# Telling slow hopping pairs from fast ones when their loss is the same

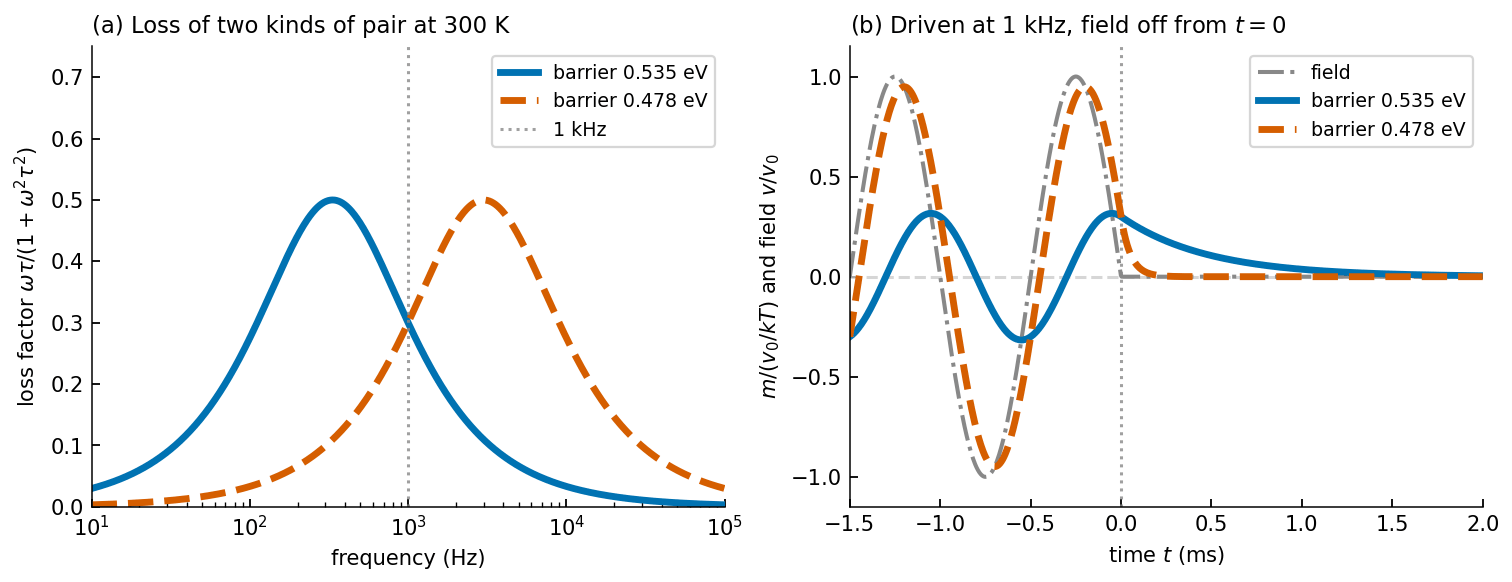

Suppose an insulator absorbs energy from a 1 kHz field because trapped charges hop between neighbouring sites. Two explanations are on offer: pairs of sites separated by a barrier of 0.535 eV, or equally many, equally large pairs with a barrier of 0.478 eV. In panel (a) the two loss curves cross at the dotted line, so a loss reading at 1 kHz cannot choose between them. The reason for the crossing also suggests a measurement that can.

**One pair.** The model is a single charge hopping thermally between two sites of equal energy, without interactions with other pairs. Let $m$ be the probability of finding it on the right minus that of finding it on the left. A weak field lowers one site by $v$ and raises the other by $v$, which favours a small imbalance $v/kT$. The pair approaches that target at a finite pace:

$$\tau\frac{dm}{dt}=-m+\frac{v}{kT},\qquad \tau=\tau_0e^{E/kT}.$$

Here $E$ is the barrier, $kT$ the thermal energy and $\tau_0$ half the time between hopping attempts. Both kinds of pair have the same $\tau_0$, $5\times10^{-13}$ s, a round model value.

**Two parts of the response.** Under a field of angular frequency $\omega$ and amplitude $v_0$, the solution has one part in step with the field and one part a quarter cycle behind. In units of $v_0/kT$, their amplitudes are

$$\frac{1}{1+\omega^2\tau^2}\quad\text{and}\quad\frac{\omega\tau}{1+\omega^2\tau^2}.$$

Only the lagging part absorbs energy over a full cycle, and its amplitude is the loss factor in panel (a). It peaks at $\omega\tau=1$ and stays the same when $\omega\tau$ is replaced by its inverse. The peaks lie near 330 Hz and 3 kHz, a factor of three either side of 1 kHz. There, the blue pairs have $\omega\tau\approx3$ and the orange pairs $\omega\tau\approx1/3$, hence the equal loss.

**The same equality in time.** To the left of $t=0$ in panel (b), orange swings widely and follows the grey field closely, while blue swings less and trails further behind. Now look at the moments when the field passes through zero. The in-step part vanishes there, leaving only the lagging part, so blue and orange must meet. Their shared height at $t=0$ is the height of the crossing in panel (a).

**Switching off.** If the field is removed at that moment, both kinds of pair start with the same stored imbalance. With no field left, the equation gives

$$m(t)=m(0)\,e^{-t/\tau}.$$

The peak positions set the pace, since $\tau=1/(2\pi f_{\rm peak})$:

- blue: $1/(2\pi\times330\ \text{Hz})\approx0.48$ ms
- orange: $1/(2\pi\times3000\ \text{Hz})\approx0.053$ ms

You can check the first value on the blue tail by finding where it has dropped to 37% of its height at $t=0$.

**The measurement.** Drive the sample at 1 kHz until the response is steady, short the electrodes as the field crosses zero, and integrate the current that flows afterwards. Processes much faster than the hopping follow the field and so contribute almost nothing after the switch. The two explanations predict the same total released charge, but different timing. After 0.25 ms, the fraction still to come is

$$e^{-0.25/0.48}\approx0.59\quad\text{or}\quad e^{-0.25/0.053}\approx0.009.$$

These fractions do not depend on how many pairs the sample contains. The switch and the integrator must settle well within 0.05 ms, or the fast decay will be missed.

Record the whole trace, not just one point. A mixture of the two kinds would show a quick drop followed by a slow tail, whereas a single intermediate barrier would give one exponential. Both could leave the same fraction at 0.25 ms.

**From time to barrier.** The trace yields $\tau$, and a ninefold difference in $\tau$ could also come from a ninefold difference in $\tau_0$ at equal barriers. To separate these causes, repeat the switch-off at several temperatures. If $\tau_0$ is independent of temperature, a plot of $\ln\tau$ against $1/T$ has slope $E/k$, which gives the barrier without assuming a value for $\tau_0$. The candidates differ by only 0.057 eV, so the slope must be known to clearly better than a tenth of its value.